ESIN-MARKOV SHIFT OF A DIFFUSE DOUBLE LAYER AT FIXED CHARGE

QUESTION

A planar metal electrode carries a fixed charge density σ and faces a z:z electrolyte of concentration c. The ions are not specifically adsorbed, and the Stern layer does not depend on c.

(a) Derive the relation between σ, c and the potential φ₂ at the outer Helmholtz plane.
(b) Derive the Esin-Markov slope (∂E/∂ln c)_σ, and express it through φ₂ and through σ.
(c) Establish its sign, its zero and its bound.
(d) Confirm the slope from the salt excess at the interface.
(e) Evaluate the slope for a model of a bismuth contact film in KF solution at σ = −3.0 µC/cm², and find the change of E when c rises from 10 to 100 mol/m³.

PREMISES AND CONVENTIONS

P1. The electrode is ideally polarizable: no charge crosses the interface, so σ can be held fixed while c changes. Temperature T and pressure are constant.

P2. The outer Helmholtz plane lies at x = 0, and the solution extends to x → ∞. Between the metal and this plane lies the Stern layer, which contains no ionic charge.

P3. The inner potential φ is zero in the bulk solution. Its value at x = 0 is φ₂, and its value in the metal is φ_M. The drop across the Stern layer, including the contributions of surface dipoles, is a function of charge alone at the given T and pressure:

φ_M − φ₂ = f(σ).

P4. For x > 0 the ions are point charges +ze and −ze, where e > 0 is the elementary charge and z is a positive integer. They form an ideal solution and obey Boltzmann statistics in the mean potential. The salt is fully dissociated, so each ion has the bulk number density n = N_A c.

P5. The solvent has a uniform permittivity ε = ε_r ε₀, independent of c and of the field.

P6. E is the potential of the electrode against a reference whose potential relative to the bulk solution, any liquid junction included, does not depend on c. Hence E = φ_M + K with constant K. A larger E means a more positive metal.

The logarithm ln c stands for ln(c/c°) with a fixed standard concentration c°. The Boltzmann constant is k.

SOLUTION TO (a): CHARGE AND POTENTIAL

Step 1. The differential equation.

By P4 the ion densities are

n₊ = n exp(−zeφ/kT),  n₋ = n exp(+zeφ/kT).

The charge density is therefore

ρ = ze(n₊ − n₋) = −2zen sinh(zeφ/kT).

Poisson's equation with uniform permittivity, εφ″ = −ρ, becomes

φ″ = (2zen/ε) sinh(zeφ/kT).  (1)

The boundary conditions are φ(0) = φ₂, with φ → 0 and φ′ → 0 as x → ∞.

Step 2. The first integral.

Multiply (1) by φ′. The left side is then the derivative of φ′²/2, and the right side is the derivative of (2nkT/ε) cosh(zeφ/kT). Integration from x to infinity, with the boundary conditions, gives

φ′²/2 = (2nkT/ε)[cosh(zeφ/kT) − 1].

The identity cosh y − 1 = 2 sinh²(y/2) turns this into

φ′² = (8nkT/ε) sinh²(zeφ/2kT).  (2)

Step 3. The sign of the root.

Consider the product φφ′. Its derivative is φ′² + φφ″. By (1), φ″ has the sign of φ, so this derivative is nonnegative and φφ′ does not decrease with x. Since φφ′ → 0 at infinity, φφ′ ≤ 0 everywhere. The slope φ′ is thus opposite in sign to φ wherever φ ≠ 0.

Define the charge scale

S(c) = √(8εkT N_A c).  (3)

Because 8nkT/ε = S²/ε², equation (2) gives

φ′ = −(S/ε) sinh(zeφ/2kT).  (4)

Step 4. Gauss's law.

The field vanishes inside the metal and in the bulk solution. A Gauss surface reaching from one to the other therefore encloses zero net charge. With no charge in the Stern layer,

σ = −∫₀^∞ ρ dx = ε∫₀^∞ φ″ dx = −εφ′(0).

Inserting (4) at x = 0 yields

σ = S(c) sinh(zeφ₂/2kT).  (5)

This answers (a). The hyperbolic sine is strictly increasing and takes every real value, so each pair (σ, c) with c > 0 has one φ₂:

φ₂ = (2kT/ze) arsinh[σ/S(c)].  (6)

SOLUTION TO (b): THE SLOPE AT FIXED CHARGE

Step 5. Splitting the electrode potential.

Combining P3 and P6,

E = K + f(σ) + φ₂(σ, c).  (7)

At fixed σ the first two terms are constant. Therefore

(∂E/∂ln c)_σ = (∂φ₂/∂ln c)_σ.  (8)

The capacitance of the Stern layer cancels from the slope, whatever the form of f(σ).

Step 6. Differentiating the charge relation.

Write u = zeφ₂/2kT, so that (5) reads σ = S sinh u. Since S is proportional to c^(1/2),

dS/d ln c = S/2.

Differentiate σ = S sinh u with respect to ln c while σ is constant:

0 = (S/2) sinh u + S cosh u (∂u/∂ln c)_σ.

Both S and cosh u are positive, so division by S cosh u is permitted:

(∂u/∂ln c)_σ = −(1/2) tanh u.

Since φ₂ = (2kT/ze)u, multiplication by 2kT/ze and use of (8) give

(∂E/∂ln c)_σ = −(kT/ze) tanh(zeφ₂/2kT).  (9)

This is the required result.

Step 7. The slope in terms of charge.

From sinh u = σ/S and cosh u = √(1 + sinh²u), where the positive root applies because cosh u > 0,

tanh u = σ/√(σ² + S²).

Equation (9) is therefore equivalent to

(∂E/∂ln c)_σ = −(kT/ze) σ/√(σ² + 8εkT N_A c).  (10)

Step 8. A finite change of concentration.

For two concentrations c_a and c_b at the same σ, subtraction of (7), with φ₂ from (6), gives

E(c_b) − E(c_a) = (2kT/ze){arsinh[σ/S(c_b)] − arsinh[σ/S(c_a)]}.  (11)

SOLUTION TO (c): SIGN, ZERO AND BOUND

Zero. At σ = 0, equation (6) gives φ₂ = 0, and (9) gives a vanishing slope. Conversely, (10) vanishes at finite c > 0 only if σ = 0. In this model the potential of zero charge is therefore independent of c.

Sign. By (10) the slope has the sign opposite to that of σ. Adding salt at fixed negative charge raises E, and adding salt at fixed positive charge lowers it. In both cases φ₂ moves towards zero, because a larger ion density supplies the same countercharge with a smaller potential.

Bound. For every finite σ and every c > 0, the denominator in (10) exceeds |σ|. Hence

|(∂E/∂ln c)_σ| < kT/ze.  (12)

At fixed c the slope tends to −kT/ze as σ → +∞ and to +kT/ze as σ → −∞. The constant in (12) therefore cannot be lowered.

Small charge. To first order in σ/S, equation (10) becomes −(kT/ze)σ/S(c). The slope is then proportional to the charge and to c^(−1/2).

Dependence on concentration. At fixed σ ≠ 0, S(c) increases with c, so the magnitude of the slope decreases as c increases.

The two curves of the slope (10) against σ cross at zero charge, and the one for the lower concentration falls more steeply there. They are drawn for c = 10 mol/m³ and c = 100 mol/m³, with z = 1, T = 298 K and an assumed relative permittivity of 78 held fixed. Towards large charge of either sign, both approach the horizontal lines at ±kT/ze, the bound in (12), without reaching them.

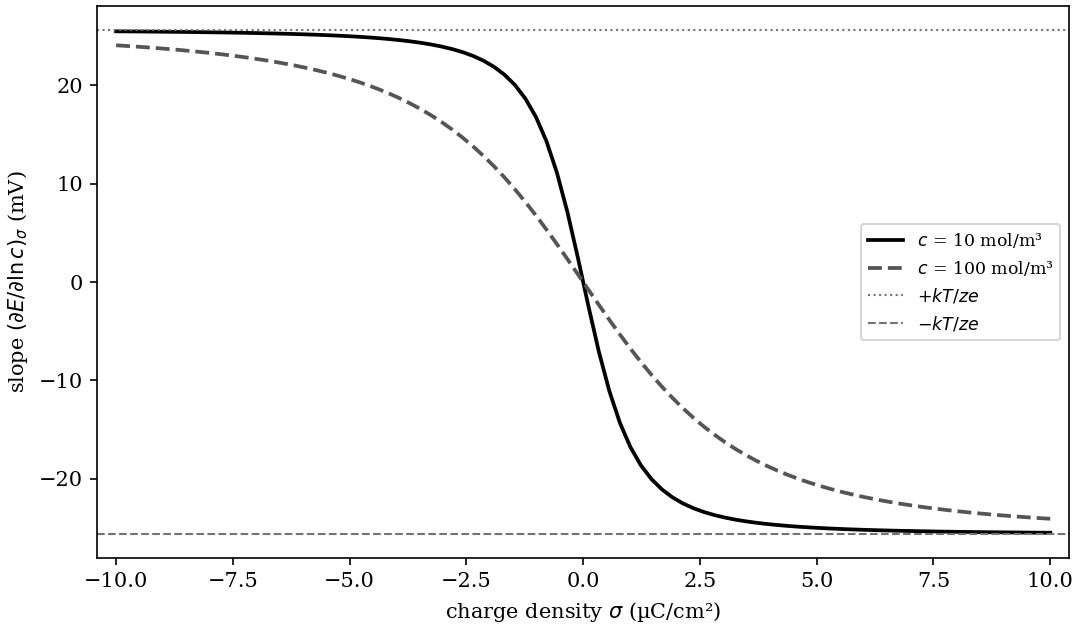

SOLUTION TO (d): CONFIRMATION FROM THE SALT EXCESS

Step 9. The thermodynamic relation.

Let γ be the reversible surface work per area at fixed elastic strain. Let Γ be the sum of the cation and anion excesses, expressed as numbers per area and referred to a dividing surface with zero solvent excess. In an ideal solution with zero bulk potential, the chemical potential of each ion changes by kT d ln c. The Gibbs adsorption equation for an ideally polarizable electrode at constant T and pressure then reads

dγ = −σ dE − kT Γ d ln c.

Adding d(σE) to both sides gives

d(γ + σE) = E dσ − kT Γ d ln c.

Since γ + σE is a function of state, its mixed second derivatives are equal:

(∂E/∂ln c)_σ = −kT (∂Γ/∂σ)_c.  (13)

Step 10. The excess in the diffuse layer.

For this check, let the solvent density be uniform up to a dividing surface at a fixed distance d from the outer Helmholtz plane. The absence of ions from the Stern layer contributes −2nd to Γ. This term does not depend on σ and drops out of (13). The remaining part is

Γ_d = ∫₀^∞ (n₊ + n₋ − 2n) dx = 4n ∫₀^∞ sinh²(zeφ/2kT) dx.

If φ₂ ≠ 0, the uniqueness of solutions of (4) prevents φ from reaching zero at finite x. By (4), φ is then strictly monotonic and can replace x as the integration variable, with

dx = −ε dφ/[S sinh(zeφ/2kT)].

The limits run from φ₂ to 0. Reversing them absorbs the minus sign:

Γ_d = (4nε/S) ∫₀^φ₂ sinh(zeφ/2kT) dφ
  = (8nεkT/zeS)(cosh u − 1).

Since 8nεkT = S², and S cosh u = √(σ² + S²),

Γ_d = [√(σ² + S²) − S]/ze.  (14)

For φ₂ = 0 both sides of (14) are zero, so it holds there too.

Step 11. Comparison.

Differentiating (14) at fixed c gives

(∂Γ_d/∂σ)_c = σ/[ze√(σ² + S²)].

Insertion into (13) reproduces (10), including its sign and its factor. The Esin-Markov slope thus measures how much salt the interface gains per unit of added charge.

SOLUTION TO (e): BISMUTH IN KF

Step 12. Data of the model.

The film is planar and obeys P1 to P6. The salt has z = 1. The temperature is 298 K, and the solvent has an assumed relative permittivity of 78. The charge is fixed at σ = −3.0 µC/cm². The results belong to this model. By (8), they require neither a Stern capacitance nor a bulk property of bismuth.

Step 13. The slope at c_a = 10 mol/m³.

The thermal voltage, which is also the bound in (12), is

kT/ze = 25.68 mV.

The charge scale from (3) is

S(c_a) = 1.17 µC/cm².

The charge ratio is therefore σ/S(c_a) = −2.56, and (6) gives

φ₂(c_a) = −85.8 mV.

With tanh(zeφ₂/2kT) = −0.932, equation (9) yields

(∂E/∂ln c)_σ = 23.9 mV per unit of ln c.

The slope is positive, as required for negative charge, and lies below the bound. Multiplied by ln 10, it corresponds to 55.1 mV per decade at this concentration.

Step 14. The finite change to c_b = 100 mol/m³.

At the higher concentration, (3) and (6) give

S(c_b) = 3.70 µC/cm²,
φ₂(c_b) = −38.1 mV.

The change of electrode potential at fixed charge follows from (11):

E(c_b) − E(c_a) = φ₂(c_b) − φ₂(c_a) = 47.7 mV.

This is smaller than the initial slope multiplied by ln(c_b/c_a), which is 55.1 mV, because the slope decreases as c increases. At c_b it has fallen to 16.2 mV per unit of ln c.

Answer to (e): at c_a the Esin-Markov slope is 23.9 mV per unit of ln c, and raising the concentration to c_b shifts E by 47.7 mV in the positive direction.